\section*{Does a terraced-oxide plot give the work-function difference?}

\textbf{Question.} I have poly-Si/HfO$_2$/SiO$_2$/Si capacitors in which the SiO$_2$ interlayer is terraced and the HfO$_2$ has the same thickness everywhere. I assume one sheet of charge at the silicon surface and another between the two dielectrics. The flat-band voltages from C-V lie on a straight line when I plot them against the interlayer thickness. Is the slope the total charge, and is the intercept the effective work-function difference? If not, what else must I measure?

\subsection*{Answer}

The slope gives the charge at the silicon surface, without the charge between the dielectrics. The intercept still contains both charges, multiplied by the equivalent thickness of the HfO$_2$. A second terraced series with another HfO$_2$ thickness separates all three unknowns.

\subsubsection*{Premises and conventions}

\begin{enumerate}
\item The problem is one-dimensional on each terrace. The coordinate $x$ runs from the silicon surface, $x=0$, towards the gate. SiO$_2$ fills $0<x<t_i$, and HfO$_2$ fills $t_i<x<t_i+t_h$.
\item Both dielectrics are linear, with absolute permittivities $\varepsilon_{ox}$ and $\varepsilon_h$, and have no charge in their bulk.
\item The signed charges per area are $Q_1$ at $x=0$ and $Q_2$ at $x=t_i$. $Q_1$ includes any interface-trap charge present at flat band. Neither sheet changes with $t_i$ or $t_h$.
\item The poly-Si gate is an equipotential up to its surface, so it has no band bending of its own.
\item The gate voltage $V_G$ is measured relative to the silicon bulk. At flat band, $V_G=V_{FB}$, and the field in the silicon is zero.
\item Fermi-level pinning at the gate, and any fixed potential steps at the interfaces, are the same in all capacitors. So is the silicon doping.
\end{enumerate}

\subsubsection*{Step 1: what the gate voltage consists of}

The gate voltage is the difference of the two Fermi levels, $qV_G=E_{F,\mathrm{Si}}-E_{F,\mathrm{gate}}$, where $q$ is the elementary charge. In the neutral bulk of each electrode the Fermi level lies at a fixed distance from the electrostatic energy of an electron, $-q\varphi$. At flat band the potential in the silicon is uniform, and by premise 4 so is the potential in the gate. Therefore $V_{FB}$ is a constant plus the potential difference produced by the fields $E$ in the dielectrics:
\begin{equation}
V_{FB}=\phi_{ms}-\int_0^{t_i+t_h}E(x)\,dx .
\label{eq:split}
\end{equation}
This defines the effective $\phi_{ms}$, in volts: it is the flat-band voltage when the dielectrics are free of field. By premise 6 it contains the pinning and the fixed interface steps.

\subsubsection*{Step 2: the fields at flat band}

The displacement is zero in the silicon. By Gauss's law it rises by the sheet charge at each sheet crossed in the direction of $x$. Hence
\begin{equation}
E_i=\frac{Q_1}{\varepsilon_{ox}},\qquad
E_h=\frac{Q_1+Q_2}{\varepsilon_h}.
\label{eq:fields}
\end{equation}
The field is uniform within each layer because the bulk charge is zero. The gate carries the balancing charge $-(Q_1+Q_2)$.

\subsubsection*{Step 3: the flat-band voltage}

Inserting \eqref{eq:fields} into \eqref{eq:split} gives
\begin{equation}
V_{FB}=\phi_{ms}-\frac{Q_1t_i}{\varepsilon_{ox}}-\frac{(Q_1+Q_2)t_h}{\varepsilon_h}.
\end{equation}
Define the equivalent thickness of the HfO$_2$ as $T_h=\varepsilon_{ox}t_h/\varepsilon_h$. Then $t_h/\varepsilon_h=T_h/\varepsilon_{ox}$, and collecting the terms in each charge yields
\begin{equation}
V_{FB}=\phi_{ms}-\frac{Q_1(t_i+T_h)+Q_2T_h}{\varepsilon_{ox}} .
\label{eq:vfb}
\end{equation}
Each sheet is weighted by its equivalent distance from the gate.

\subsubsection*{Step 4: what one terraced series determines}

At fixed $T_h$, equation \eqref{eq:vfb} is a straight line in $t_i$, $V_{FB}=b+s\,t_i$, with
\begin{equation}
s=-\frac{Q_1}{\varepsilon_{ox}},\qquad
b=\phi_{ms}-\frac{(Q_1+Q_2)T_h}{\varepsilon_{ox}} .
\label{eq:line}
\end{equation}
For $T_h>0$ the intercept equals $\phi_{ms}$ if and only if $Q_1+Q_2=0$.

More terraces of the same series cannot remove this ambiguity. For any voltage $\delta$, the replacement
\begin{equation}
\phi_{ms}\to\phi_{ms}+\delta,\qquad
Q_2\to Q_2+\frac{\varepsilon_{ox}\,\delta}{T_h}
\end{equation}
leaves \eqref{eq:vfb} unchanged at every $t_i$, because the two changes cancel.

Plotting against the total equivalent thickness $T=t_i+T_h$ does not help either. Equation \eqref{eq:vfb} then reads $V_{FB}=(\phi_{ms}-Q_2T_h/\varepsilon_{ox})-Q_1T/\varepsilon_{ox}$. The slope is the same, and the new intercept still contains $Q_2$.

\subsubsection*{Step 5: a second HfO$_2$ thickness}

Let series $A$ and $B$ have equivalent HfO$_2$ thicknesses $T_A\neq T_B$ and intercepts $b_A$, $b_B$. By \eqref{eq:line} both intercepts lie on one line in $T_h$, whose slope is
\begin{equation}
m=\frac{b_B-b_A}{T_B-T_A}=-\frac{Q_1+Q_2}{\varepsilon_{ox}} .
\label{eq:m}
\end{equation}
Extrapolating that line to $T_h=0$ gives $\phi_{ms}=b_A-mT_A$. Together with $s$ from \eqref{eq:line}, the three unknowns are
\begin{equation}
Q_1=-\varepsilon_{ox}s,\qquad
Q_2=\varepsilon_{ox}(s-m),\qquad
\phi_{ms}=\frac{T_Bb_A-T_Ab_B}{T_B-T_A}.
\label{eq:solution}
\end{equation}
The separation is therefore between charge and the \emph{effective} work-function difference. The pinning contribution stays inside $\phi_{ms}$.

\subsubsection*{Step 6: fitting readings with scatter}

Let both series use the same $n$ interlayer thicknesses $t_j$, not all equal, with readings $V_{A,j}$ and $V_{B,j}$. Bars denote means over $j$. Since $s$ is common to both series, minimise
\begin{equation}
\sum_{k=A,B}\sum_{j=1}^{n}\left(V_{k,j}-b_k-s\,t_j\right)^2 .
\end{equation}
Setting the derivative with respect to $b_k$ to zero gives $b_k=\bar V_k-s\bar t$. Inserting this and setting the derivative with respect to $s$ to zero gives
\begin{equation}
s=\frac{\sum_j(t_j-\bar t)(V_{A,j}+V_{B,j})}{2S},\qquad
S=\sum_j(t_j-\bar t)^2 .
\label{eq:fit}
\end{equation}
The means $\bar V_k$ drop out of the numerator because $\sum_j(t_j-\bar t)=0$.

Now let the readings have independent errors of standard deviation $\sigma$, and let the thicknesses be free of error. With $b_k=\bar V_k-s\bar t$, the last part of \eqref{eq:solution} becomes
\begin{equation}
\phi_{ms}=\frac{T_B\bar V_A-T_A\bar V_B}{T_B-T_A}-s\,\bar t .
\end{equation}
The variance of each mean is $\sigma^2/n$, and that of $s$ is $\sigma^2/(2S)$. The covariance of $s$ with either mean is proportional to $\sum_j(t_j-\bar t)$ and vanishes. The variances therefore add:
\begin{equation}
\sigma_\phi^2=\sigma^2\left[\frac{T_A^2+T_B^2}{n(T_B-T_A)^2}+\frac{\bar t^{\,2}}{2S}\right].
\label{eq:sigma}
\end{equation}

\subsubsection*{Numerical illustration}

Take a model poly-Si/HfO$_2$/SiO$_2$/Si stack with assumed relative permittivities $3.9$ for SiO$_2$ and $20$ for HfO$_2$. The HfO$_2$ is $4$ nm thick in series $A$ and $8$ nm in series $B$, so
\begin{equation}
T_A=0.780\ \mathrm{nm},\qquad T_B=1.56\ \mathrm{nm}.
\end{equation}
Let the flat-band readings of this model be
\begin{equation}
\begin{array}{l|cccc}
t_j\ (\mathrm{nm}) & 2 & 4 & 6 & 8\\ \hline
V_{A,j}\ (\mathrm{V}) & -0.593 & -0.637 & -0.686 & -0.731\\
V_{B,j}\ (\mathrm{V}) & -0.537 & -0.585 & -0.631 & -0.676
\end{array}
\end{equation}

Equation \eqref{eq:fit} gives the common slope $s=-23.1$ mV/nm, and the intercepts are $b_A=-0.5460$ V and $b_B=-0.4915$ V. From \eqref{eq:m}, $m=69.9$ mV/nm. Equation \eqref{eq:solution} then yields
\begin{equation}
\frac{Q_1}{q}=4.99 \times 10^{11}\ \mathrm{cm^{-2}},\qquad
\frac{Q_2}{q}=-2.00 \times 10^{12}\ \mathrm{cm^{-2}},
\end{equation}
\begin{equation}
\phi_{ms}=-0.6005\ \mathrm{V}.
\end{equation}
The silicon surface carries positive charge, and the HfO$_2$/SiO$_2$ interface carries negative charge. Putting these values back into \eqref{eq:vfb} at $t_i=\bar t$ reproduces the mean reading of each series.

For an assumed reading error $\sigma=1$ mV, equation \eqref{eq:sigma} gives $\sigma_\phi=1.37$ mV. Had the intercept of series $A$ been taken for $\phi_{ms}$, the result would have been too high by $54.5$ mV, which is more than ten times $\sigma_\phi$.

The fitted lines of series $A$ and $B$ both lie above the line extrapolated to $T_h=0$, and only that line meets $t_i=0$ at $\phi_{ms}$. The plot shows them as flat-band voltage against interlayer thickness, together with the readings, for HfO$_2$ thicknesses fixed at 4 nm in series $A$ and 8 nm in series $B$. All three lines have the same slope $s$, so the slope of a single series does not reveal how far its intercept is from $\phi_{ms}$.

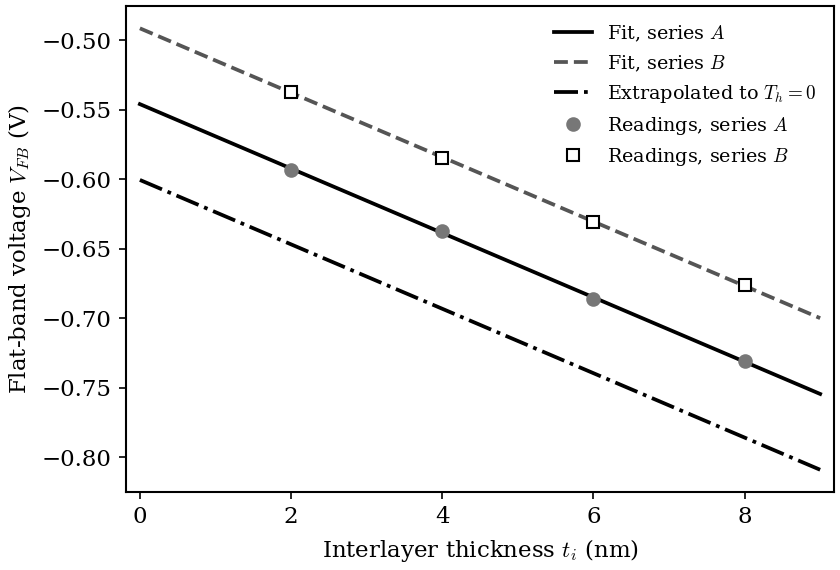

